# Appendix A. Angular distribution of pure multipole radiation

## Premises and conventions

A source at the origin radiates at angular frequency $\omega$ into an unbounded, homogeneous, isotropic, lossless and nonmagnetic medium of refractive index $n$. Units are SI, the time factor is $e^{-i\omega t}$, the wave number is $k=n\omega/c$ and the wave impedance is $Z=\mu_0c/n$. The direction of observation $\hat{\mathbf r}$ has polar angles $\theta,\phi$ about the quantisation axis $z$, and $(\hat{\mathbf r},\mathbf e_\theta,\mathbf e_\phi)$ is a right-handed orthonormal triad. For a complex vector, $|\mathbf V|^2=\mathbf V^*\cdot\mathbf V$.

Angular momenta are measured in units of $\hbar$. The orbital operator $\mathbf L=-i\,\mathbf r\times\nabla$ acts on the angles alone, and $L_\pm=L_x\pm iL_y$. The spherical harmonics are orthonormal and carry the Condon–Shortley phase, so that

$$
L_zY_{JM}=MY_{JM},\qquad L_\pm Y_{JM}=N_\pm Y_{J,M\pm1},\qquad N_\pm=\sqrt{(J\mp M)(J\pm M+1)}. \tag{A1}
$$

A harmonic whose projection exceeds $J$ in magnitude is zero. Since $\mathbf L Y_{00}=0$, the integer $J$ is taken to be at least 1. The spherical basis vectors are

$$
\mathbf e_{\pm1}=\mp\frac{\mathbf e_x\pm i\mathbf e_y}{\sqrt2},\qquad \mathbf e_0=\mathbf e_z,\qquad \mathbf e_\mu^*\cdot\mathbf e_\nu=\delta_{\mu\nu}. \tag{A2}
$$

## Problem 1. The transverse vector harmonic

Define

$$
\mathbf Y_{JJM}=\frac{\mathbf L\,Y_{JM}}{\sqrt{J(J+1)}}. \tag{A3}
$$

Show that this field is transverse and normalised, and that it has total angular momentum $J$, orbital angular momentum $J$ and projection $M$, which are its three labels. Expand it in the basis (A2).

**Solution.** The operator identity $\mathbf r\cdot(\mathbf r\times\nabla)=0$ gives $\hat{\mathbf r}\cdot\mathbf Y_{JJM}=0$. The components of $\mathbf L$ are Hermitian on the sphere, so

$$
\int\mathbf Y_{J'J'M'}^*\cdot\mathbf Y_{JJM}\,d\Omega=\frac{\int Y_{J'M'}^*\,\mathbf L^2Y_{JM}\,d\Omega}{\sqrt{J'(J'+1)J(J+1)}}=\delta_{JJ'}\delta_{MM'}. \tag{A4}
$$

On a vector field the total angular momentum is the sum of the orbital part and a spin-1 part. With Cartesian indices and summation over repeated ones, $(\hat J_p\mathbf V)_q=L_pV_q-i\epsilon_{pqs}V_s$. Put $\mathbf V=\mathbf Lf$ and use $[L_p,L_q]=i\epsilon_{pqs}L_s$. The result is $\hat J_p(\mathbf Lf)=\mathbf L(L_pf)$, so $\mathbf LY_{JM}$ has the same total angular momentum and projection as the scalar $Y_{JM}$. Its orbital angular momentum is also $J$, because $\mathbf L^2$ commutes with each component of $\mathbf L$.

Inverting (A2) gives $\mathbf L=(-\mathbf e_{+1}L_-+\mathbf e_{-1}L_+)/\sqrt2+\mathbf e_0L_z$. With (A1),

$$
\mathbf Y_{JJM}=\frac{1}{\sqrt{J(J+1)}}\left[-\frac{N_-}{\sqrt2}Y_{J,M-1}\,\mathbf e_{+1}+MY_{JM}\,\mathbf e_0+\frac{N_+}{\sqrt2}Y_{J,M+1}\,\mathbf e_{-1}\right]. \tag{A5}
$$

In each term the orbital and spin projections add up to $M$. The coefficient of $Y_{J,M-\mu}\mathbf e_\mu$ is the Clebsch–Gordan coefficient $\langle J,M-\mu;1,\mu|JM\rangle$.

## Problem 2. Magnetic and electric multipole fields

Construct from $\mathbf Y_{JJM}$ two outgoing solutions of Maxwell's equations outside the source. Find their parities and show that they have the same angular distribution of power.

**Solution.** Outside the source the field equations are

$$
\nabla\times\mathbf E=ikZ\,\mathbf H,\qquad \nabla\times\mathbf H=-\frac{ik}{Z}\,\mathbf E. \tag{A6}
$$

Let $h_J$ be the outgoing spherical Hankel function, and put $\mathbf F=h_J(kr)\mathbf Y_{JJM}$. The scalar $h_JY_{JM}$ obeys the Helmholtz equation and $\mathbf L$ commutes with $\nabla^2$, so $\mathbf F$ obeys it too. The divergence of $\mathbf F$ vanishes because $\nabla\cdot(\mathbf r\times\nabla f)=0$ for any smooth $f$. Hence $\nabla\times\nabla\times\mathbf F=k^2\mathbf F$, and for any amplitude $A$ a solution of (A6) is

$$
\mathbf E^{\mathrm M}=A\mathbf F,\qquad \mathbf H^{\mathrm M}=\frac{A}{ikZ}\nabla\times\mathbf F.
$$

This is the magnetic multipole field M$J$. The equations (A6) keep their form under $\mathbf E\to-Z\mathbf H$, $\mathbf H\to\mathbf E/Z$. This substitution produces the electric multipole field E$J$, with $\mathbf E^{\mathrm E}=-Z\mathbf H^{\mathrm M}$ and $\mathbf H^{\mathrm E}=\mathbf E^{\mathrm M}/Z$. Radiation is called pure when it consists of one of these two fields with a single $J$ and $M$.

For $kr\to\infty$ at fixed $J$, the Hankel function tends to $(-i)^{J+1}e^{ikr}/(kr)$. A derivative acting on anything other than $e^{ikr}$ brings a further factor $1/r$, so the curl becomes $ik\,\hat{\mathbf r}\times$ in the leading order. The far fields are

$$
\mathbf E^{\mathrm M}=A(-i)^{J+1}\frac{e^{ikr}}{kr}\,\mathbf Y_{JJM},\qquad \mathbf E^{\mathrm E}=-\hat{\mathbf r}\times\mathbf E^{\mathrm M}, \tag{A7}
$$

with $\mathbf H=\hat{\mathbf r}\times\mathbf E/Z$ in both cases.

Inversion takes $\mathbf E(\mathbf r)$ into $-\mathbf E(-\mathbf r)$. It leaves $\mathbf L$ unchanged, so $\mathbf Y_{JJM}(-\hat{\mathbf r})=(-1)^J\mathbf Y_{JJM}(\hat{\mathbf r})$. The parity is therefore $(-1)^{J+1}$ for M$J$, and the extra factor $\hat{\mathbf r}$ makes it $(-1)^J$ for E$J$.

The time-averaged Poynting vector gives $dP/d\Omega=r^2|\mathbf E|^2/(2Z)$. A transverse vector satisfies $|\hat{\mathbf r}\times\mathbf V|^2=|\mathbf V|^2$, so the two fields carry the same power into each direction. By (A4) the total is $P=|A|^2/(2Zk^2)$, and the normalised distribution is

$$
W_{JM}\equiv\frac1P\frac{dP}{d\Omega}=|\mathbf Y_{JJM}|^2\qquad\text{for both E}J\text{ and M}J. \tag{A8}
$$

Each photon carries the energy $\hbar\omega$, so $W_{JM}$ is also the probability per unit solid angle for the direction of a photon. By (A7), the electric fields of the two types differ by a rotation through a right angle about $\hat{\mathbf r}$.

## Problem 3. The angular distribution

Express $W_{JM}$ through scalar spherical harmonics and find its symmetries.

**Solution.** The three basis vectors in (A5) are orthonormal, so the squared modulus contains no cross terms. Inserting $N_\pm^2$ from (A1) gives

$$
\boxed{\begin{aligned}W_{JM}=\frac{1}{J(J+1)}\Big[&\tfrac12(J-M)(J+M+1)\,|Y_{J,M+1}|^2\\&+\tfrac12(J+M)(J-M+1)\,|Y_{J,M-1}|^2+M^2\,|Y_{JM}|^2\Big].\end{aligned}} \tag{A9}
$$

Because $N_\pm^2=J(J+1)-M(M\pm1)$, the three coefficients in the bracket obey

$$
\tfrac12(J-M)(J+M+1)+\tfrac12(J+M)(J-M+1)+M^2=J(J+1). \tag{A10}
$$

Thus $W_{JM}$ is a weighted mean of three normalised scalar distributions, and its integral over the sphere is 1, as (A4) requires.

Each $|Y_{Jm}|^2$ is independent of $\phi$ and unchanged by $\theta\to\pi-\theta$. The pattern therefore has rotational symmetry about $z$ and mirror symmetry in the $xy$ plane. Reversing the sign of $M$ exchanges the first two terms of (A9), since $|Y_{J,-m}|=|Y_{Jm}|$. Hence $W_{J,-M}=W_{JM}$.

## Problem 4. The sum over projections

Evaluate $\sum_MW_{JM}$. Show that the sum has the same value for any orthonormal basis of the $2J+1$ fields of one multipole.

**Solution.** Sum (A9) over $M$ and collect the terms that contain a given $|Y_{Jm}|^2$. The first term of the bracket contributes $\tfrac12(J-m+1)(J+m)$, from $M=m-1$. The second contributes $\tfrac12(J+m+1)(J-m)$, from $M=m+1$, and the third contributes $m^2$. At $m=\pm J$ one of these values of $M$ lies outside the allowed range, but its coefficient vanishes, so the end terms need no correction.

By (A10) the three contributions add up to $J(J+1)$, which cancels the denominator. The addition theorem for spherical harmonics at coincident directions then gives

$$
\sum_{M=-J}^{J}W_{JM}=\sum_{m=-J}^{J}|Y_{Jm}|^2=\frac{2J+1}{4\pi}. \tag{A11}
$$

An incoherent mixture in which the projection $M$ has probability $p_M$ radiates with the distribution $\sum_Mp_MW_{JM}$. For equal probabilities $p_M=1/(2J+1)$ this is the isotropic value $1/(4\pi)$.

Any other orthonormal basis has the form $\mathbf X_a=\sum_MU_{aM}\mathbf Y_{JJM}$ with a unitary matrix $U$. The relation $\sum_aU_{aM}^*U_{aM'}=\delta_{MM'}$ removes the cross terms from $\sum_a|\mathbf X_a|^2$, which therefore equals (A11).

## Problem 5. Helicity and emission along the axis

Split $W_{JM}$ into the contributions of the two helicities. Show that radiation is emitted along $z$ only for $M=\pm1$, and find its intensity and helicity.

**Solution.** Helicity is the projection of the spin on $\hat{\mathbf r}$. For the spin operator of Problem 1 it acts as $i\,\hat{\mathbf r}\times$, and its transverse eigenvectors are

$$
\boldsymbol\epsilon_\lambda=-\frac{\lambda}{\sqrt2}(\mathbf e_\theta+i\lambda\,\mathbf e_\phi),\qquad i\,\hat{\mathbf r}\times\boldsymbol\epsilon_\lambda=\lambda\,\boldsymbol\epsilon_\lambda,\qquad\lambda=\pm1.
$$

Writing the gradient in polar coordinates gives

$$
\mathbf LY_{JM}=-\mathbf e_\theta\,\frac{M}{\sin\theta}Y_{JM}-i\,\mathbf e_\phi\,\frac{\partial Y_{JM}}{\partial\theta}.
$$

The squared projection of $\mathbf Y_{JJM}$ on $\boldsymbol\epsilon_\lambda$ is therefore

$$
W_{JM}^{(\lambda)}=\frac{1}{2J(J+1)}\left|\frac{\partial Y_{JM}}{\partial\theta}+\frac{\lambda M}{\sin\theta}Y_{JM}\right|^2,\qquad W_{JM}=W_{JM}^{(+1)}+W_{JM}^{(-1)}. \tag{A12}
$$

The operation $-\hat{\mathbf r}\times$ in (A7) multiplies each helicity amplitude by $i\lambda$. The fields E$J$ and M$J$ thus have the same intensity in each helicity, and differ in the relative sign of the two amplitudes.

At $\theta=0$ the scalar harmonics reduce to $Y_{Jm}=\delta_{m0}\sqrt{(2J+1)/(4\pi)}$. A term of (A5) can survive there only if its orbital projection is zero, which requires $M=0$ or $M=\pm1$. For $M=0$ the term in question has the coefficient $M$ and vanishes. For $M=\pm1$ it has $N_\mp^2=J(J+1)$, so that

$$
\mathbf Y_{JJ,\pm1}\big|_{\theta=0}=\mp\sqrt{\frac{2J+1}{8\pi}}\;\mathbf e_{\pm1},\qquad W_{JM}(0)=\frac{2J+1}{8\pi}\,(\delta_{M,1}+\delta_{M,-1}). \tag{A13}
$$

These two projections together exhaust the sum (A11) on the axis. At $\theta=\pi$ the field is the same vector multiplied by $(-1)^J$. The helicity is consequently $M$ along $+z$ and $-M$ along $-z$: in both directions the photon spin carries the whole projection $M$.

## Problem 6. Dipole and quadrupole patterns

Write out $W_{JM}$ for $J=1$ and $J=2$ in terms of $u=\cos\theta$, and find the circular polarisation of dipole radiation.

**Solution.** The scalar distributions needed are

$$
|Y_{10}|^2=\frac{3u^2}{4\pi},\qquad|Y_{1,\pm1}|^2=\frac{3(1-u^2)}{8\pi},
$$

$$
|Y_{20}|^2=\frac{5(3u^2-1)^2}{16\pi},\qquad|Y_{2,\pm1}|^2=\frac{15u^2(1-u^2)}{8\pi},\qquad|Y_{2,\pm2}|^2=\frac{15(1-u^2)^2}{32\pi}.
$$

Substitution in (A9) gives the following patterns.

| $J$ | $M$ | Weighted mean | $W_{JM}$ |
|---|---|---|---|
| 1 | $0$ | $\lvert Y_{11}\rvert^2$ | $\frac{3}{8\pi}(1-u^2)$ |
| 1 | $\pm1$ | $\frac12\lvert Y_{10}\rvert^2+\frac12\lvert Y_{11}\rvert^2$ | $\frac{3}{16\pi}(1+u^2)$ |
| 2 | $0$ | $\lvert Y_{21}\rvert^2$ | $\frac{15}{8\pi}u^2(1-u^2)$ |
| 2 | $\pm1$ | $\frac12\lvert Y_{20}\rvert^2+\frac16\lvert Y_{21}\rvert^2+\frac13\lvert Y_{22}\rvert^2$ | $\frac{5}{16\pi}(1-3u^2+4u^4)$ |
| 2 | $\pm2$ | $\frac13\lvert Y_{21}\rvert^2+\frac23\lvert Y_{22}\rvert^2$ | $\frac{5}{16\pi}(1-u^4)$ |

For $J=1$ and $M=\pm1$, the harmonic is proportional to $\sin\theta$, and (A12) gives $W_{1M}^{(\lambda)}=3(1+\lambda Mu)^2/(32\pi)$. The degree of circular polarisation is

$$
\frac{W_{1M}^{(+1)}-W_{1M}^{(-1)}}{W_{1M}}=\frac{2Mu}{1+u^2}.
$$

It has unit magnitude on the axis and vanishes in the equatorial plane. For $M=0$ the two helicities in (A12) have equal intensity in every direction.

Only the $M=\pm1$ curves remain nonzero on the axis, where they reach $3/2$ of the isotropic value for the dipole and $5/2$ for the quadrupole, as (A13) requires. The figure shows the five patterns of the table, each summed over both helicities and plotted as $4\pi W_{JM}$ against $\theta$, so that isotropic emission has the value 1. All are symmetric about the equatorial plane, in which $W_{10}$ has its maximum and $W_{20}$ vanishes.

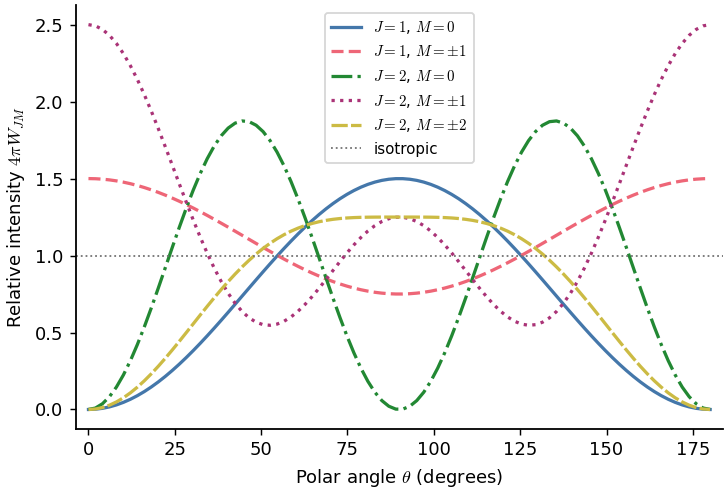

## Problem 7. Cartesian dipole modes and collection in a cone

Rewrite the $J=1$ fields in a Cartesian basis. Find the fraction of the photons of one such mode that enter a cone of half-angle $\alpha$ whose axis makes the angle $\beta$ with the dipole axis.

**Solution.** The harmonics of degree 1 are $Y_{1M}=\sqrt{3/(4\pi)}\;\hat{\mathbf r}\cdot\mathbf e_M$. For a constant vector $\mathbf v$ one has $\mathbf L(\hat{\mathbf r}\cdot\mathbf v)=-i\,\hat{\mathbf r}\times\mathbf v$, so $\mathbf Y_{11M}=-i\sqrt{3/(8\pi)}\;\hat{\mathbf r}\times\mathbf e_M$. The unitary change of basis inverse to (A2) then gives, for $a=x,y,z$,

$$
\mathbf X_a=-i\sqrt{\frac{3}{8\pi}}\;\hat{\mathbf r}\times\mathbf e_a,\qquad W_a=|\mathbf X_a|^2=\frac{3}{8\pi}\left[1-(\hat{\mathbf r}\cdot\mathbf e_a)^2\right]. \tag{A14}
$$

Comparison with Problem 6 shows that $W_z=W_{10}$ and $(W_x+W_y)/2=W_{1,\pm1}$. By (A7), the electric field of an M1 mode lies along $\hat{\mathbf r}\times\mathbf e_a$. That of an E1 mode lies along the transverse projection $\mathbf e_a-\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf e_a)$.

Let $t$ be the cosine of the angle between $\hat{\mathbf r}$ and the cone axis. The average of $(\hat{\mathbf r}\cdot\mathbf e_a)^2$ over the azimuth about that axis is $t^2\cos^2\beta+\tfrac12(1-t^2)\sin^2\beta$. With $P_2(t)=(3t^2-1)/2$, the average of $W_a$ becomes $[1-P_2(t)P_2(\cos\beta)]/(4\pi)$. Multiplying by $2\pi$ and integrating over $t$ from $\cos\alpha$ to 1 gives

$$
f(\alpha,\beta)=\frac{1-\cos\alpha}{2}-\frac{\cos\alpha\,\sin^2\alpha}{4}\,P_2(\cos\beta). \tag{A15}
$$

The first term is the fraction collected from an isotropic source. For $\alpha\to0$, the leading terms are $f(\alpha,0)=3\alpha^4/16$ and $f(\alpha,\pi/2)=3\alpha^2/8$. Their ratio $\alpha^2/2$ tends to zero, in agreement with the absence of axial emission for $M=0$.

## Problem 8. The $^5D_0\to{}^7F_1$ transition of Eu³⁺ in a model of Y₂O₃

The oxide host is modelled as the medium defined at the outset, with the same index $n$ for all lines, and the ion as a point emitter. The upper level $^5D_0$ is assumed to be a single state of angular momentum $j=0$, and the lower level $^7F_1$ a triplet with $j=1$ and the same parity. The coupling to the radiation is assumed invariant under rotations and inversion, with a nonzero transition amplitude. The crystal field is assumed to act within the triplet, without admixing other levels, through

$$
H_{\mathrm{cf}}=\Delta\left(j_z^2-\tfrac23\right)+\eta\left(j_x^2-j_y^2\right), \tag{A16}
$$

where $x,y,z$ are the axes of the site. Identify the multipole, and find the energy, pattern and branching fraction of each line.

**Solution.** Expand the emitted photon in the modes E$J$ and M$J$. Its angular momentum must couple with $j=1$ to the initial value zero, which requires $J=1$. The two levels have equal parity, so the photon has even parity. By Problem 2 the radiation is M1.

Let $|1,m\rangle$ be the states of the triplet and $|\gamma_M\rangle$ the M1 photon states. Define Cartesian states $|a\rangle$ and $|\gamma_a\rangle$ from them in the same way as the $\mathbf e_a$ are related to the $\mathbf e_\mu$ in (A2). Without the crystal field, the final state of total angular momentum zero is, up to a phase,

$$
\frac{1}{\sqrt3}\sum_M(-1)^M|1,-M\rangle|\gamma_M\rangle=\frac{1}{\sqrt3}\sum_a|a\rangle|\gamma_a\rangle. \tag{A17}
$$

The ionic states are orthogonal, so the three photon modes add incoherently with equal weights. By (A11) the emission of the unsplit level is isotropic.

In the Cartesian basis $(j_p)_{qs}=-i\epsilon_{pqs}$, and hence $j_a^2|b\rangle=(1-\delta_{ab})|b\rangle$. The Hamiltonian (A16) is diagonal in this basis. If $\hbar\omega_0$ is the transition energy without the crystal field, the photon energies are

$$
\hbar\omega_x=\hbar\omega_0-\tfrac13\Delta+\eta,\qquad\hbar\omega_y=\hbar\omega_0-\tfrac13\Delta-\eta,\qquad\hbar\omega_z=\hbar\omega_0+\tfrac23\Delta. \tag{A18}
$$

By (A17), the line that ends in $|a\rangle$ is emitted in the mode $\mathbf X_a$ and has the pattern $W_a$. For $\eta=0$ the $x$ and $y$ lines merge into one line with the pattern $W_{1,\pm1}$, while the $z$ line keeps the pattern $W_{10}$.

The Wigner–Eckart theorem gives the matrix elements of the magnetic moment as $\langle a|\hat\mu_b|{}^5D_0\rangle=\mathcal M\,\delta_{ab}$, with one constant $\mathcal M$. The golden-rule rate of a point magnetic dipole in the assumed medium, and the branching fractions that follow from it, are

$$
\Gamma_a=\frac{\mu_0n^3\omega_a^3|\mathcal M|^2}{3\pi\hbar c^3},\qquad b_a=\frac{\omega_a^3}{\omega_x^3+\omega_y^3+\omega_z^3}. \tag{A19}
$$

## Problem 9. The spectrum collected from the model

Take the assumed model parameters $\hbar\omega_0$ = 2.1 eV, $\Delta$ = 30 meV and $\eta$ = 8 meV. Photons are counted inside the host, in a cone with $\sin\alpha$ = 0.5. (a) Find the spectrum and the axial polarisation for one ion whose $z$ axis is the cone axis. (b) Find the anisotropy of its emission when the lines are not resolved. (c) Treat an ensemble of independent, equally excited ions divided equally among three orientations related by cyclic permutation of the site axes.

**Solution.** (a) The $z$ line has $\beta=0$, and the other two have $\beta=\pi/2$. Let $f_a$ be the corresponding value of (A15). The share of line $a$ in the counted photons is $b_af_a/\sum_{a'}b_{a'}f_{a'}$. Equations (A15), (A18) and (A19) give the following values for the model.

| Line | Photon energy (eV) | Vacuum wavelength (nm) | $b_a$ (%) | $f_a$ (%) | Share of counts (%) |
|---|---|---|---|---|---|
| $z$ | 2.120 | 584.8 | 34.3 | 1.29 | 6.66 |
| $x$ | 2.098 | 591.0 | 33.2 | 9.41 | 47.2 |
| $y$ | 2.082 | 595.5 | 32.5 | 9.41 | 46.1 |

The cone receives 6.62 % of all photons. The $z$ line has the largest branching fraction and the smallest share of the counts, because it is the $M=0$ component and its intensity vanishes on the cone axis.

For $\hat{\mathbf r}=\mathbf e_z$, (A14) shows that the $x$ line is linearly polarised along $y$ and the $y$ line along $x$. E1 modes with the same axes would have the same patterns, but the $x$ line would be polarised along $x$ and the $y$ line along $y$. Once the axis belonging to a line is known, its polarisation therefore distinguishes M1 from E1.

(b) The photon distribution summed over the lines is

$$
W_{\mathrm{tot}}=\sum_ab_aW_a=\frac{3}{8\pi}\left[1-\sum_ab_a(\hat{\mathbf r}\cdot\mathbf e_a)^2\right].
$$

The sum in the bracket is a weighted mean of the $b_a$, so its extremes lie on the site axes, where $4\pi W_{\mathrm{tot}}=\tfrac32(1-b_a)$. Relative to isotropic emission, the distribution of the model ranges from 0.9857 along $z$ to 1.013 along $y$. For equal $b_a$ it would be isotropic by (A11), so this anisotropy comes from the factor $\omega_a^3$ in the rates.

(c) In the ensemble, the dipole axis of each line lies with equal probability along three orthogonal directions. By Problem 4 the mean pattern of each line is $\tfrac13\sum_aW_a=1/(4\pi)$. Behind an analyser that passes the transverse unit polarisation vector $\mathbf p$, the intensity is proportional to

$$
\sum_a|\mathbf p^*\cdot(\hat{\mathbf r}\times\mathbf e_a)|^2=|\mathbf p^*\times\hat{\mathbf r}|^2=1,
$$

which is independent of $\mathbf p$. Each of the three M1 lines of the model ensemble is thus isotropic and unpolarised. A cone of the given aperture collects 6.70 % of each line whatever its direction, and the shares of the $z$, $x$ and $y$ lines in the counts equal their branching fractions, 34.3 %, 33.2 % and 32.5 %.